# Bent slabs: reading the thick limit off thin ones

Voltages for the bent model crystal are in: point charges and rigid clouds in a dielectric, with round parameters that match no material. The slab is in open circuit with neutral, insulating surfaces. $\Delta V$ is the potential on the stretched side minus that on the compressed side, $g$ the small strain gradient, $t$ the thickness. The terminations differ only in $\beta$, the outward shift of the outermost (negative) charges per unit in-plane strain. I divided by $gt$ and plotted against $1/t$, expecting the surfaces to drop out at the left edge.

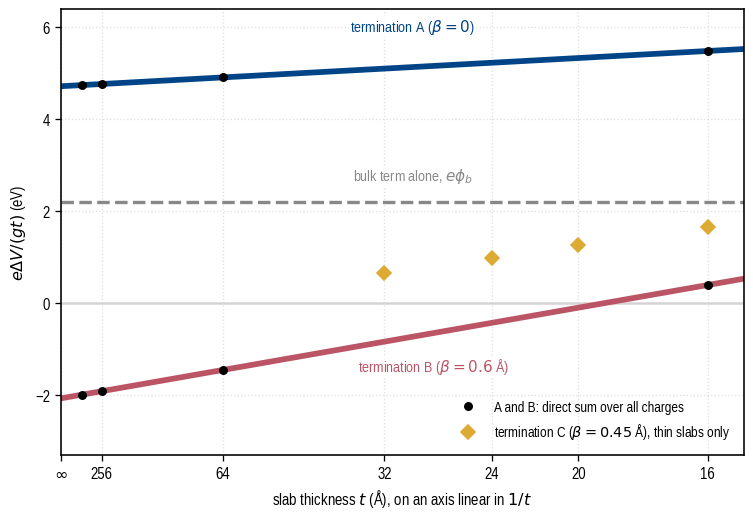

They don't. Blue and red reach $t=\infty$ on opposite sides of the dashed bulk value, and of zero.

Possible reason: at fixed $g$ the surface strain is $\pm gt/2$, so the surface dipoles change in proportion to $t$, just as the bulk voltage does. Then

$$\frac{e\Delta V}{gt}=S+\frac{C}{t},$$

where $S$ holds bulk plus surface strain response, and only $C$, the remaining gradient response, fades.

If so, $S$ should be linear in $\beta$, because the shifted charge adds a dipole proportional to $\beta$. Termination C tests this. The left-edge intercepts are about $4.7$ and $-2.1$ eV, and $\beta=0.45$ Å is three quarters of the way from A to B:

$$S_C\approx 4.7-0.75\times 6.8=-0.4\ \text{eV}.$$

Negative, though every yellow diamond is positive.

Now the diamonds by themselves. Doubling $t$ halves $C/t$, so $S$ is twice the 32 Å value minus the 16 Å value. I read off both, and the result agrees with $-0.4$ eV within reading error. A ruler through the diamonds shows between which labelled thicknesses the voltage of C changes sign.

The same rule picks out the surface for which bulk theory alone would give the right thick-slab voltage. $S$ must fall from $4.7$ to $2.2$ eV:

$$\beta\approx 0.6\times\frac{2.5}{6.8}\approx 0.22\ \text{Å}.$$

Next termination: two thin slabs, one doubling, one subtraction.